# Skewness of nuclear energy loss in a thin layer

An ion of mass $M_1$ and kinetic energy $E$ crosses a layer of thickness $x$ that contains $N$ atoms of mass $M_2$ per unit volume. The nuclear energy loss $W$ is the sum of the energies $T$ that the ion transfers to the atoms. This appendix derives the skewness of $W$ for power-law scattering, and the condition under which the loss distribution is close to a Gaussian.

## Premises and conventions

1. Collisions are elastic, non-relativistic and binary, and the atoms are initially at rest. Electronic energy loss is not included in $W$.
2. The atoms are randomly placed and the path length in the layer is taken as $x$. The number of collisions with transfer between $T$ and $T+dT$ is then a Poisson variable with mean $N x\,d\sigma(T)$, and the numbers in disjoint intervals of $T$ are independent.
3. The differential cross section is a power law with $0<m<1$,

$$d\sigma = C_m E^{-m}\,T^{-1-m}\,dT,\qquad 0<T\le T_m=\gamma E .$$

4. The layer is thin: $E$ in the cross section keeps its incident value throughout the layer. This requires the mean fractional loss $f=\langle W\rangle/E$ to be much smaller than one.

The factor $\gamma$ follows from a head-on collision. Conservation of momentum and energy gives the struck atom the velocity $2M_1v/(M_1+M_2)$, where $v$ is the ion velocity. Its kinetic energy is therefore

$$T_m=\frac{M_2}{2}\,\frac{4M_1^2v^2}{(M_1+M_2)^2}=\gamma E,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}\le 1 .$$

The skewness of $W$ is defined as

$$S=\frac{\langle (W-\langle W\rangle)^3\rangle}{\langle (W-\langle W\rangle)^2\rangle^{3/2}} .$$

It vanishes for a Gaussian.

## Generating function of the loss

The integral of $d\sigma$ diverges at small $T$, so the collisions are first restricted to $T>\tau$ with $\tau>0$. Their mean number is finite,

$$\mu_\tau=Nx\int_\tau^{T_m}d\sigma .$$

Given that $j$ such collisions occur, the transfers are independent, and each has the probability density $(Nx/\mu_\tau)\,d\sigma/dT$. Let $\phi_\tau(s)$ be the average of $e^{sT}$ over this density, with $s$ real. Summing over $j$ with Poisson weights gives

$$\langle e^{sW_\tau}\rangle=\sum_{j=0}^{\infty}e^{-\mu_\tau}\frac{\mu_\tau^{\,j}}{j!}\,\phi_\tau(s)^j=e^{\mu_\tau[\phi_\tau(s)-1]} .$$

Inserting the definitions of $\mu_\tau$ and $\phi_\tau$ yields

$$\ln\langle e^{sW_\tau}\rangle=Nx\int_\tau^{T_m}\left(e^{sT}-1\right)d\sigma .$$

The cutoff can now be removed. Since $|e^{sT}-1|\le |s|\,T e^{|s|T_m}$, the integrand is bounded by a constant times $T^{-m}$, which is integrable at zero for $m<1$. Hence

$$K(s)=\ln\langle e^{sW}\rangle=Nx\int_0^{T_m}\left(e^{sT}-1\right)d\sigma .$$

## Cumulants

Expanding the exponential gives a series that converges absolutely for every $s$, because $T\le T_m$. Integration term by term is therefore allowed:

$$K(s)=\sum_{k=1}^{\infty}\frac{s^k}{k!}\,\kappa_k,\qquad \kappa_k=Nx\int_0^{T_m}T^k\,d\sigma .$$

With the power law,

$$\kappa_k=NxC_mE^{-m}\int_0^{T_m}T^{k-1-m}\,dT=NxC_mE^{-m}\,\frac{T_m^{\,k-m}}{k-m} .$$

Define the dimensionless number

$$n=NxC_mE^{-m}T_m^{-m}=NxC_m(\gamma E^2)^{-m} .$$

All cumulants then take the form

$$\kappa_k=\frac{n\,T_m^{\,k}}{k-m} .$$

To connect them with central moments, remove the mean $\kappa_1$ from $W$:

$$\langle e^{s(W-\kappa_1)}\rangle=\exp\left(\frac{s^2\kappa_2}{2}+\frac{s^3\kappa_3}{6}+\dots\right)=1+\frac{s^2\kappa_2}{2}+\frac{s^3\kappa_3}{6}+O(s^4) .$$

The exponent has no linear term, so products of its terms begin at order $s^4$. The second and third central moments are therefore $\kappa_2$ and $\kappa_3$.

## The skewness

The mean, variance and third central moment are

$$\langle W\rangle=\frac{nT_m}{1-m},\qquad \kappa_2=\frac{nT_m^2}{2-m},\qquad \kappa_3=\frac{nT_m^3}{3-m} .$$

Dividing $\kappa_3$ by $\kappa_2^{3/2}$ cancels $T_m^3$ and leaves $n/n^{3/2}=n^{-1/2}$:

$$\boxed{S=\frac{(2-m)^{3/2}}{(3-m)\sqrt n},\qquad n=NxC_m(\gamma E^2)^{-m}}$$

The skewness is positive: the long tail lies on the side of large losses. At fixed energy, masses and $m$, it falls as $x^{-1/2}$.

The number $n$ counts hard collisions. The mean number of collisions with transfer above $uT_m$, where $0<u<1$, is

$$Nx\int_{uT_m}^{T_m}d\sigma=n\int_u^1 w^{-1-m}\,dw=\frac nm\left(u^{-m}-1\right).$$

This equals $n$ when $u=(1+m)^{-1/m}$. For $m=1/2$ that fraction is $4/9$, so $n$ is the mean number of collisions that transfer more than $4/9$ of $T_m$. The total number of collisions, by contrast, diverges as $u\to0$ and does not set the skewness.

## Approach to a Gaussian

Let $Z=(W-\kappa_1)/\sqrt{\kappa_2}$ be the standardised loss. The power series for $K$ also holds for imaginary argument. With $q$ real and $\theta=q\,T_m/\sqrt{\kappa_2}=q\sqrt{(2-m)/n}$,

$$\ln\langle e^{iqZ}\rangle=n\int_0^1\left(e^{i\theta u}-1-i\theta u\right)u^{-1-m}\,du .$$

Here the logarithm denotes the continuous branch that vanishes at $q=0$. The quadratic term of the integrand contributes

$$-\frac{n\theta^2}{2}\int_0^1u^{1-m}\,du=-\frac{n\theta^2}{2(2-m)}=-\frac{q^2}{2},$$

which is the result for a standard Gaussian. The remainder is bounded with Taylor's inequality $|e^{iy}-1-iy+y^2/2|\le|y|^3/6$:

$$\left|\ln\langle e^{iqZ}\rangle+\frac{q^2}{2}\right|\le\frac{n|\theta|^3}{6(3-m)}=\frac{|q|^3}{6}\,S .$$

The skewness thus controls the distance from the Gaussian. As $n\to\infty$ at fixed $m$, $S$ tends to zero, and by Lévy's continuity theorem $Z$ becomes Gaussian in distribution.

Now demand a skewness no larger than a chosen tolerance $\delta$. The boxed result gives

$$n\ge\frac{(2-m)^3}{(3-m)^2\,\delta^2} .$$

The logarithmic derivative of the coefficient $(2-m)^3/(3-m)^2$ with respect to $m$ is $-(5-m)/[(2-m)(3-m)]$, which is negative. The coefficient therefore falls from $8/9$ at $m=0$ to $1/4$ at $m=1$, and for every $m$ between these limits $n>1/(4\delta^2)$. A near-Gaussian loss, understood as $\delta\ll1$, requires $n\gg1$.

## Compatibility with a thin layer

The same $n$ fixes the mean fractional loss:

$$f=\frac{\langle W\rangle}{E}=\frac{n\gamma}{1-m} .$$

The conditions $n\gg1$ and $f\ll1$ can be met together if

$$1\ll n\ll\frac{1-m}{\gamma},$$

which demands $\gamma\ll1-m$, hence very unequal masses. Eliminating $n$ from the skewness shows the conflict directly:

$$S=g(m)\sqrt{\frac{\gamma}{f}},\qquad g(m)=\frac{(2-m)^{3/2}}{(3-m)\sqrt{1-m}} .$$

The logarithmic derivative of $g$ is

$$\frac{g'}{g}=-\frac{3}{2(2-m)}+\frac1{3-m}+\frac1{2(1-m)}=\frac{1+m}{2(1-m)(2-m)(3-m)}>0 .$$

Therefore $g(m)>g(0)=2\sqrt2/3$ for $0<m<1$, and

$$S>\frac{2\sqrt2}{3}\sqrt{\frac{\gamma}{f}} .$$

For equal masses $\gamma=1$. Energy conservation requires $f\le1$, so within this model the skewness stays above $2\sqrt2/3$. Adding thickness cannot produce a near-Gaussian loss for equal masses before the thin-layer premise is violated.

Eliminating $n$ from the skewness leaves $S=g(m)\sqrt{\gamma/f}$, which is plotted against $f$ for $m=1/2$ and three values of $\gamma$, up to the formal limit $f=1$. For equal masses the skewness comes down only to 1.04 at that limit, whereas for $\gamma=1/100$ it reaches the same value at $f=1/100$, where the layer is still thin.

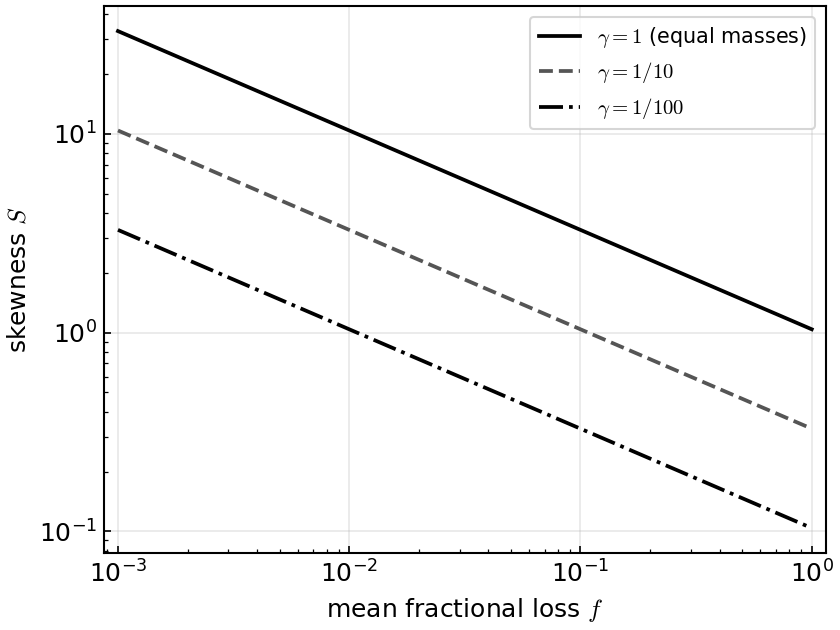

## Cross section for the illustration

The illustration uses $m=1/2$, which follows from a repulsive potential $V(r)=\Lambda/r^2$ in the impulse approximation. The ion moves on a straight line at impact parameter $b$, with coordinate $z=vt$ along the path, and the atom stays at rest during the passage. The force has magnitude $2\Lambda/r^3$, and its transverse component is $2\Lambda b/r^4$. The longitudinal impulse cancels by symmetry. The transverse momentum given to the atom is

$$p=\frac1v\int_{-\infty}^{\infty}\frac{2\Lambda b}{(b^2+z^2)^2}\,dz=\frac{\pi\Lambda}{v b^2} .$$

With $v^2=2E/M_1$, the transferred energy is

$$T=\frac{p^2}{2M_2}=\frac{\pi^2\Lambda^2M_1}{4M_2E\,b^4},\qquad\text{so}\qquad b^2=\frac{\pi\Lambda}{2}\sqrt{\frac{M_1}{M_2ET}} .$$

Since $T$ decreases with $b$, the area $\pi b^2$ is the cross section for transfers above $T$. Its negative derivative is

$$\frac{d\sigma}{dT}=\frac{\pi^2\Lambda}{4}\sqrt{\frac{M_1}{M_2}}\,E^{-1/2}T^{-3/2},\qquad C_{1/2}=\frac{\pi^2\Lambda}{4}\sqrt{\frac{M_1}{M_2}} .$$

As part of the model, this form is extended up to $T_m$.

## Illustration: Ge ions through a Ge layer

Ge ions of 100 keV cross a model Ge layer of thickness 5 nm. The atomic density is assumed to be 4.4 × 10²² cm$^{-3}$ and the potential strength is assumed to be $\Lambda=$ 6 eV nm$^2$. Ion and atom are given equal masses, so $\gamma=1$ and $T_m=E$. The results below belong to this model.

The cross-section constant is $C_{1/2}=\pi^2\Lambda/4=$ 14.8 eV nm$^2$. For $m=1/2$ and $\gamma=1$, the hard-collision number is

$$n=\frac{NxC_{1/2}}{E},$$

which gives $n=$ 0.0326. The moments and the skewness follow:

| Quantity | Formula | Value |
|---|---|---|
| Mean loss | $2nE$ | 6.51 keV |
| Mean fractional loss $f$ | $2n$ | 0.0651 |
| Standard deviation | $E\sqrt{2n/3}$ | 14.7 keV |
| Skewness $S$ | $(3/2)^{3/2}/[(5/2)\sqrt n]$ | 4.07 |

The mean fractional loss is below one tenth, while the standard deviation exceeds the mean loss. Since $W$ cannot be negative, the distribution ends at 0.442 standard deviations below its mean. A Gaussian of the same mean and variance would place 32.9 % of the ions at negative loss.

The asymmetry comes from hard collisions. Transfers above $E/2$ supply the fraction $1-2^{-1/2}$ of the mean loss, or 29.3 %, but the fraction $1-2^{-5/2}$ of the third central moment, or 82.3 %.

To reduce the skewness to 0.5, the formula would need $n=$ 2.16 and a thickness of 332 nm. The corresponding mean loss would be 4.32 times the incident energy, which energy conservation forbids. Even at the formal limit $f=1$, where $n=1/2$, the skewness is 1.04. For the 5 nm layer, the model therefore gives a strongly skewed loss distribution with $S=$ 4.07.